# Where an inverse-square potential is good enough for arsenic on silicon

For a repulsion $V=C/r^2$, the classical centre-of-mass deflection is $\theta=180^\circ\,(1-b/\sqrt{a^2+b^2})$. Here $b$ is the impact parameter and $a=\sqrt{C/E_c}$, with $E_c$ the centre-of-mass energy. The test is against the ZBL universal screened potential, itself an average over many atom pairs. $C$ is chosen so that the two potentials are tangent at $r=0.0188$ nm. Energies in the legends are laboratory energies of the ion.

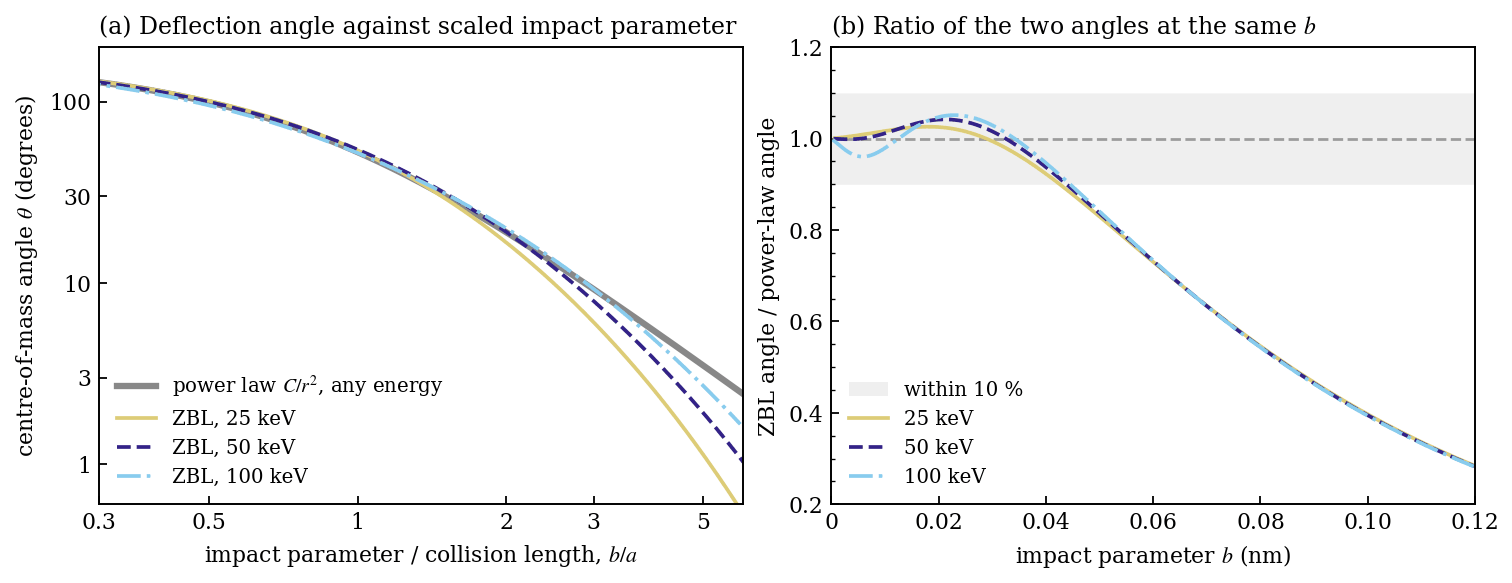

1. **The right side of (a) fans out in order of energy.** At equal $b/a$, halving the energy moves the path outward by $\sqrt2$. The screening length stays fixed, so the slower ion passes through a more strongly screened region. Its curve leaves the grey one first.

2. **In (b), the fan closes.** Beyond about 0.05 nm the three curves nearly coincide. Deflections there are small, and each angle is a sideways impulse divided by the incoming momentum. At fixed $b$ both models give $\theta\propto1/E_c$, so energy cancels from their ratio. Read the common height at $b=0.10$ nm: that single factor corrects the formula at all three energies.

3. **The curves leave the grey band almost together.** The formula gives the angle within 10% from head-on collisions out to $b\approx0.043$ nm. This limit is a distance, nearly independent of energy over the range drawn.

4. **The same distance means a different angle at each energy.** With $a=0.0225$, 0.0159 and 0.0113 nm at 25, 50 and 100 keV, the limit lies at $b/a\approx1.9$, 2.7 and 3.8. Follow the grey curve in (a) to these positions: the formula holds down to roughly 20°, 11° and 6°. Faster ions extend the useful range towards gentler deflections.

5. **At the left edge of (b), all ratios meet at 1.** Any repulsion that stops the ion turns a head-on collision through 180°, so this agreement says nothing about the exponent. The informative part is just to the right, where only the light blue curve dips clearly. At 100 keV, near-head-on ions get well inside the tangent radius, where the ZBL force is weaker than the power-law force. The later rise above 1 reflects the region just outside that radius, where the ZBL force is stronger.

6. **The slope in (b) matters for cross sections.** These depend on how quickly $b^2$ changes with $\theta$, so a good angle does not guarantee an equally good cross section. At 50 keV and 10°, close to the edge of the band, the ZBL cross section is only 0.72 of the power-law value. For 10% accuracy in the cross section at this energy, stay between 20° and 150°, the range over which sampled angles meet that standard.